# Quenched BCS model: dynamical phases and their response to the coupling step

## Statement

**Model.** Pair levels $\xi_j$, measured from the Fermi energy, fill the band $|\xi|<\hbar\omega_c$ with constant density $N_0$ per spin direction. They attract with strength $V$, and $\lambda=N_0V$. Each level carries a pseudospin $\mathbf s_j$ of length 1/2 with the collisionless mean-field dynamics

$$\hbar\dot{\mathbf s}_j=\mathbf b(\xi_j)\times\mathbf s_j,\qquad \mathbf b(\xi)=2(-\Delta,0,\xi),\qquad \Delta=V\sum_j s_j^x. \tag{1}$$

The system is in the ground state of $\lambda_i$ until $t=0$, when the coupling jumps to $\lambda_f$. Under $\xi\to-\xi$, $s^x$ is even and $s^y,s^z$ are odd, which keeps $\Delta$ real. We take the continuum and weak-coupling limits, where the equilibrium gaps are $\Delta_{i,f}=2\hbar\omega_c e^{-1/\lambda_{i,f}}\ll\hbar\omega_c$, and define

$$\beta=\ln\frac{\Delta_f}{\Delta_i}=\frac1{\lambda_i}-\frac1{\lambda_f}.$$

The late-time forms also rest on the dephasing premise stated in the proof.

**Result.** Let $y_n=\Delta_i\cosh w_n$, where

$$w_1\tanh\frac{w_1}{2}=\beta,\qquad w_2\coth\frac{w_2}{2}=\beta,\qquad |\mathrm{Im}\,w_n|<\frac\pi2. \tag{2}$$

The number of solutions $y_n$ selects the regime.

| Regime | Condition | Solutions | $\lvert\Delta\rvert$ at late times |
|---|---|---|---|
| I | $\Delta_i/\Delta_f>e^{\pi/2}$ | none | vanishes with exponential factor $e^{-\Gamma t}$ |
| II | $e^{-\pi/2}<\Delta_i/\Delta_f<e^{\pi/2}$ | $y_1$ | tends to $y_1$ |
| III | $\Delta_i/\Delta_f<e^{-\pi/2}$ | $y_1,y_2$ | $\Delta_+\,\mathrm{dn}[\Delta_+(t-t_0)/\hbar,k]$ |

In regime III, $t_0$ is a constant, and the extremes, modulus and period are

$$\Delta_\pm=y_1\pm y_2,\qquad k^2=1-\frac{\Delta_-^2}{\Delta_+^2},\qquad T=\frac{2\hbar K(k)}{\Delta_+}. \tag{3}$$

$K$ and $E$ denote the complete elliptic integrals of the first and second kind. In regime I,

$$\Gamma=\frac{2\Delta_i|\cos\varphi|}{\hbar},\qquad \varphi\tan\frac\varphi2=-\beta,\qquad \frac\pi2<\varphi<\pi. \tag{4}$$

## Proof

**Conserved norm.** For complex $u$ define the Lax vector

$$\mathbf L(u)=-\frac{\hat{\mathbf z}}{V_f}+\sum_j\frac{\mathbf s_j}{u-\xi_j}.$$

Since $\mathbf b(\xi_j)=\mathbf b(u)-2(u-\xi_j)\hat{\mathbf z}$ and $2\hat{\mathbf z}\times\sum_j\mathbf s_j=\mathbf b(u)\times\hat{\mathbf z}/V_f$, equation (1) gives $\hbar\dot{\mathbf L}=\mathbf b(u)\times\mathbf L$. Hence $\mathbf L^2$ is conserved and can be evaluated at $t=0$.

The initial spins are $\mathbf s_j=(\Delta_i,0,-\xi_j)/2\epsilon_j$, with $\epsilon_j=\sqrt{\xi_j^2+\Delta_i^2}$ and $\sum_j1/2\epsilon_j=1/V_i$. Therefore $\mathbf L=(\Delta_iF,\,0,\,N_0\beta-uF)$, where

$$F=N_0\int_{-\infty}^{\infty}\frac{d\xi}{2\epsilon\,(u-\xi)}=-\frac{iN_0w}{\Delta_i\sinh w},\qquad u=i\Delta_i\cosh w.$$

The strip $|\mathrm{Im}\,w|<\pi/2$ covers the upper half of the $u$ plane, with $\pm w$ giving the same point. The norm factorises:

$$\frac{\mathbf L^2}{N_0^2}=(\beta-w\coth w)^2-\frac{w^2}{\sinh^2w}=\Big(\beta-w\tanh\frac w2\Big)\Big(\beta-w\coth\frac w2\Big).$$

Its isolated roots, those off the real axis, are thus $u=\pm iy_n$.

**Counting the roots.** For $w=p+iq$, the left sides of (2) have imaginary parts $(q\sinh p\pm p\sin q)/(\cosh p\pm\cos q)$. These are nonzero for $pq\ne0$, so $w$ is real or imaginary and $y_n$ is real and positive. Differentiating (2) at fixed $\Delta_i$ gives

$$y_1'=\frac{dy_1}{d\beta}=\frac{y_1+\Delta_i}{1+r_1},\qquad y_2'=\frac{y_2-\Delta_i}{1-r_2},\qquad r_n=\frac{w_n}{\sinh w_n}. \tag{5}$$

Both slopes are positive, because $r_n<1$ for $y_n>\Delta_i$ and $r_n>1$ for $y_n<\Delta_i$. Each root leaves the real axis at $w=i\pi/2$, where the left sides of (2) equal $-\pi/2$ and $+\pi/2$. So $y_1$ exists for $\beta>-\pi/2$ and $y_2$ for $\beta>\pi/2$.

**Late times.** The dephasing premise is that the continuum averages out of the sums, leaving $\mathbf L\to G(u)\mathbf M(u,t)$. Here $G$ is a constant-in-time scalar and $\mathbf M$ is a polynomial with leading term $u^m\hat{\mathbf z}$, where $m$ counts the isolated root pairs and $\mathbf M^2$ vanishes at them. Comparing powers of $u$ in $\hbar\dot{\mathbf M}=\mathbf b\times\mathbf M$ gives three cases.

For $m=0$, $\mathbf M=\hat{\mathbf z}$ and $\Delta=0$. A small disturbance proportional to $e^{-2iut/\hbar}$ obeys $s_j^x-is_j^y=\Delta s_j^z/(u-\xi_j)$, so self-consistency requires $L_z(u)=0$. We take the decay exponent from Landau's rule of continuing this condition through the real axis. The first root then lies at $w=i\varphi$, $u=-i\Delta_i|\cos\varphi|$, which gives (4).

For $m=1$, $\mathbf M=(-\Delta,0,u)$ with constant $\Delta$. Then $\mathbf M^2=u^2+\Delta^2$, so $|\Delta|=y_1$.

For $m=2$, $\mathbf M=(-u\Delta,\ \hbar\dot\Delta/2,\ u^2+C-\Delta^2/2)$ with constant $C$ and $\hbar^2\ddot\Delta=4C\Delta-2\Delta^3$. Setting $\mathbf M^2=(u^2+y_1^2)(u^2+y_2^2)$ gives $2C=y_1^2+y_2^2$ and

$$\hbar^2\dot\Delta^2=(\Delta_+^2-\Delta^2)(\Delta^2-\Delta_-^2).$$

This is the differential equation of the dn function with the parameters (3).

## Response to a changed condition

The reference step goes from $\lambda_i=0.18$ to $\lambda_f=0.30$, in a model with an assumed cutoff $\hbar\omega_c=30$ meV. Then $\Delta_i=0.232$ meV, $\Delta_f=2.14$ meV and $\beta=2.22>\pi/2$. The model is in regime III and oscillates between $\Delta_-=1.14$ meV and $\Delta_+=1.96$ meV with period $T=1.36$ ps.

**Question.** How does the late-time motion respond to each of these changes, made singly?

- (a) $\lambda_f$ is raised to 0.31.
- (b) $\lambda_i$ is lowered to 0.17.
- (c) $N_0$ is multiplied by 1.05 at fixed $V_i$ and $V_f$.
- (d) $\omega_c$ is multiplied by 1.10.
- (e) $\lambda_f$ is lowered to 0.24.
- (f) The step is reversed.

### By reasoning

Each quantity $X=y_1,\ \Delta_\pm,\ \hbar/T$ equals $\Delta_i$ times a function of $\beta$. To first order, therefore,

$$\delta\ln X=\sigma\,\delta\ln\Delta_f+(1-\sigma)\,\delta\ln\Delta_i,\qquad \sigma=\frac{\partial\ln X}{\partial\beta}\bigg|_{\Delta_i}. \tag{6}$$

Equation (5) gives $\sigma_1=y_1'/y_1=0.826$ and $\sigma_\pm=(y_1'\pm y_2')/\Delta_\pm$, that is, $\sigma_+=1.12$ and $\sigma_-=0.328$. For $\hbar/T$, differentiating (3) gives $\sigma_T=\eta\sigma_++(1-\eta)\sigma_-=0.774$, where $\eta=(K-E)/(k^2K)$. The signs in (a) to (d) follow from (6) with these values.

**(a)** Here $\delta\ln\Delta_f=0.108$ at fixed $\Delta_i$. Both extremes rise, the maximum by the larger factor, and the period shortens.

**(b)** Here $\delta\ln\Delta_i=-0.327$ at fixed $\Delta_f$. Since $1-\sigma_+$ is negative, the maximum rises although the initial gap is smaller. The minimum falls and the period lengthens.

**(c)** Both gaps grow, with $\delta\ln\Delta_i=0.265$ and $\delta\ln\Delta_f=0.159$. Both extremes rise and the period shortens. Because $\beta$ falls, $\Delta_-/\Delta_+$ increases and the modulation becomes shallower.

**(d)** Since $\beta$ is unchanged, so is $k$. Both extremes are multiplied by 1.10, and the period is divided by that factor.

**(e)** The second root disappears at $\lambda_f=(1/\lambda_i-\pi/2)^{-1}=0.251$. The new coupling lies below this value, so the oscillation dies out. The first root survives, and (6) estimates the limiting gap as 0.777 meV.

**(f)** Reversal changes the sign of $\beta$ and puts the system in regime I. The slope of $\varphi\tan(\varphi/2)$ at $\pi/2$ is $1+\pi/2$. Linearising (4) there gives $\hbar\Gamma\approx2\Delta_i(|\beta|-\pi/2)/(1+\pi/2)$, now with $\Delta_i=2.14$ meV, so $1/\Gamma\approx0.607$ ps.

### By calculation

Changes (a) to (d) stay in regime III. Solving (2) and (3) anew gives the following changes, with the estimates from (6) in parentheses.

| Change | $\beta$ | $\delta\ln\Delta_+$ | $\delta\ln\Delta_-$ | $\delta\ln T$ |
|---|---|---|---|---|
| (a) | 2.33 | 0.119 (0.120) | 0.035 (0.035) | -0.083 (-0.083) |
| (b) | 2.55 | 0.031 (0.038) | -0.223 (-0.220) | 0.075 (0.074) |
| (c) | 2.12 | 0.146 (0.146) | 0.230 (0.230) | -0.182 (-0.183) |
| (d) | 2.22 | 0.095 (0.095) | 0.095 (0.095) | -0.095 (-0.095) |

Every entry has the predicted sign.

For (e), $\beta=1.39$ lies in regime II, and (2) gives the limit $y_1=0.782$ meV. This is a fraction 0.841 of the new equilibrium gap, so the gap settles below its ground-state value.

The late-time gap is compared with the equilibrium gap $\Delta_f$ in the figure, as a function of $\lambda_f$ at fixed $\lambda_i=0.18$ and $\hbar\omega_c=30$ meV. Below $\lambda_f=0.251$ the gap settles at the single value $y_1$; above it the second root opens an oscillation between $\Delta_-$ and $\Delta_+$, which lie symmetrically about $y_1$. Over the range shown, even the maximum stays below $\Delta_f$.

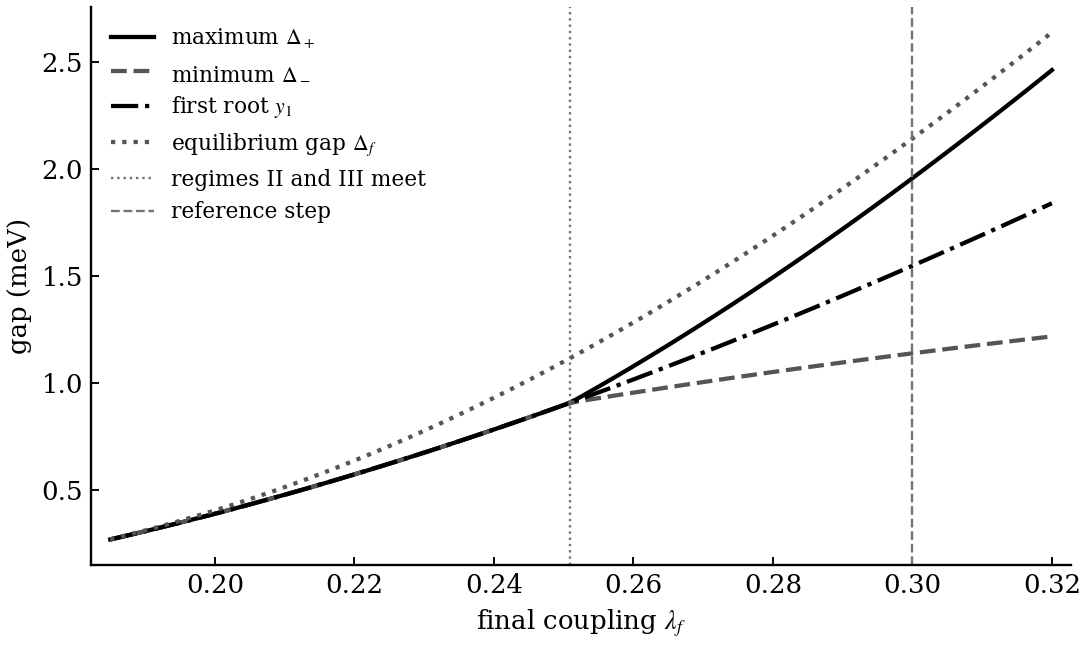

For (f), equation (4) gives $\varphi=1.79$ and $1/\Gamma=0.717$ ps, longer than the linear estimate. The gap vanishes although the ground state of the final coupling has a gap of 0.232 meV.